A conducting line at 3 V hangs on a lateral spring, midway between two grounded neighbours, each 20 nm away. Treat the line as rigid and the fields as those of parallel plates. One neighbour is now removed. Does the line keep a stable position, and why does the second attracting body matter?

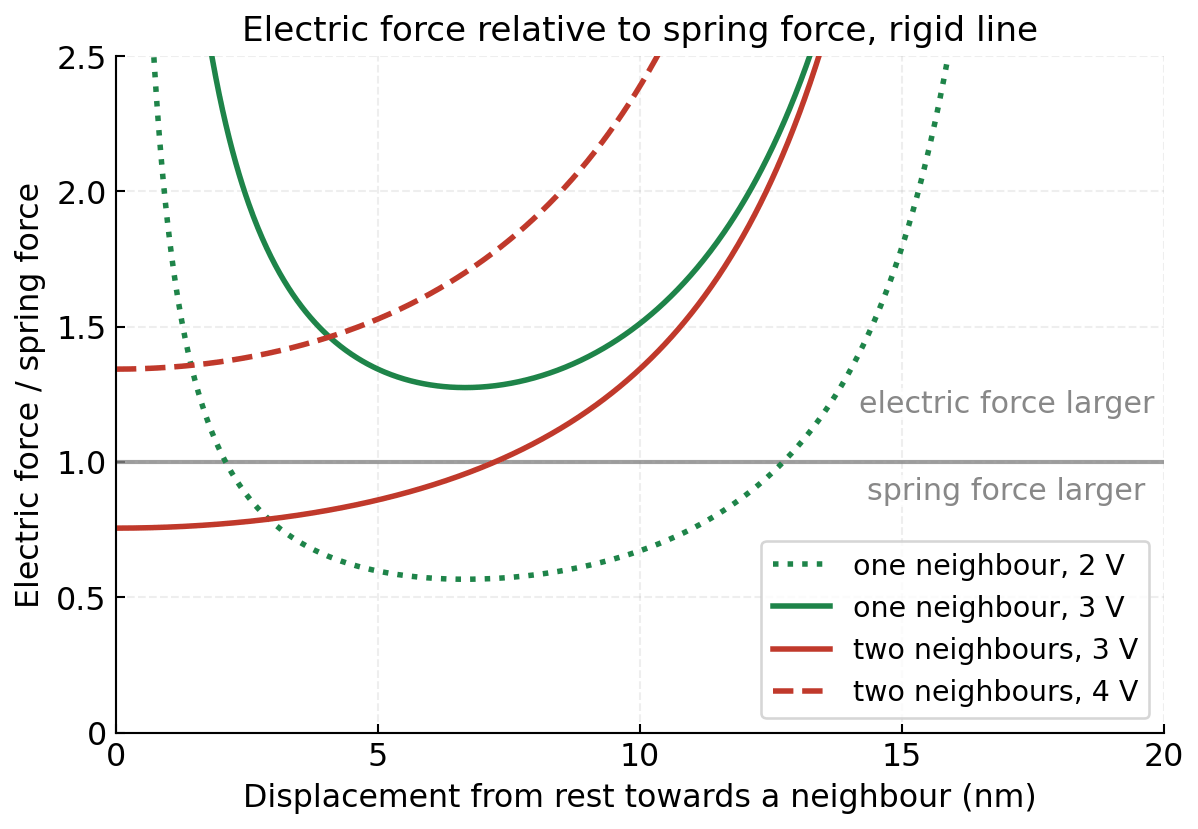

**Equilibrium at 3 V.** With one neighbour, balance requires a ratio of 1. The solid green curve never comes down to the grey line, so the electric force wins at every displacement and no equilibrium exists.

With two neighbours, the centre is an equilibrium by symmetry: both forces vanish there. The left end of the solid red curve is therefore a limit, the ratio of electric to spring *stiffness*. It lies below 1, so a small displacement is reversed. The line is stable only with both neighbours present.

**Threshold voltages.** Every ratio scales as $V^2$. The lone-neighbour equilibrium is lost when the green minimum, about 1.28 at 3 V, just touches 1:

$$V_1\approx\frac{3\ \mathrm{V}}{\sqrt{1.28}}\approx2.7\ \mathrm{V}.$$

The centred line is lost when the red intercept, about 0.76 at 3 V, reaches 1:

$$V_2\approx\frac{3\ \mathrm{V}}{\sqrt{0.76}}\approx3.4\ \mathrm{V}.$$

**Why two are safer.** A second neighbour doubles the force gradient at the centre but cancels the steady pull. A lone neighbour draws the line in, by a third of the gap at $V_1$. The gradient varies as the inverse cube of the remaining gap, so it has grown by $(3/2)^3=27/8$, which exceeds 2. The predicted ratio of squared thresholds is

$$\frac{V_2^2}{V_1^2}=\frac{27/8}{2}\approx1.69,$$

and the two readings give $1.28/0.76\approx1.68$.

**How far the stability reaches.** Find where solid red crosses the grey line. Released from rest short of that displacement, the line is pulled back towards the centre; released beyond it, it runs to the neighbour. Raising the voltage moves the crossing left, and at $V_2$ it reaches zero. The dashed red curve has no crossing left.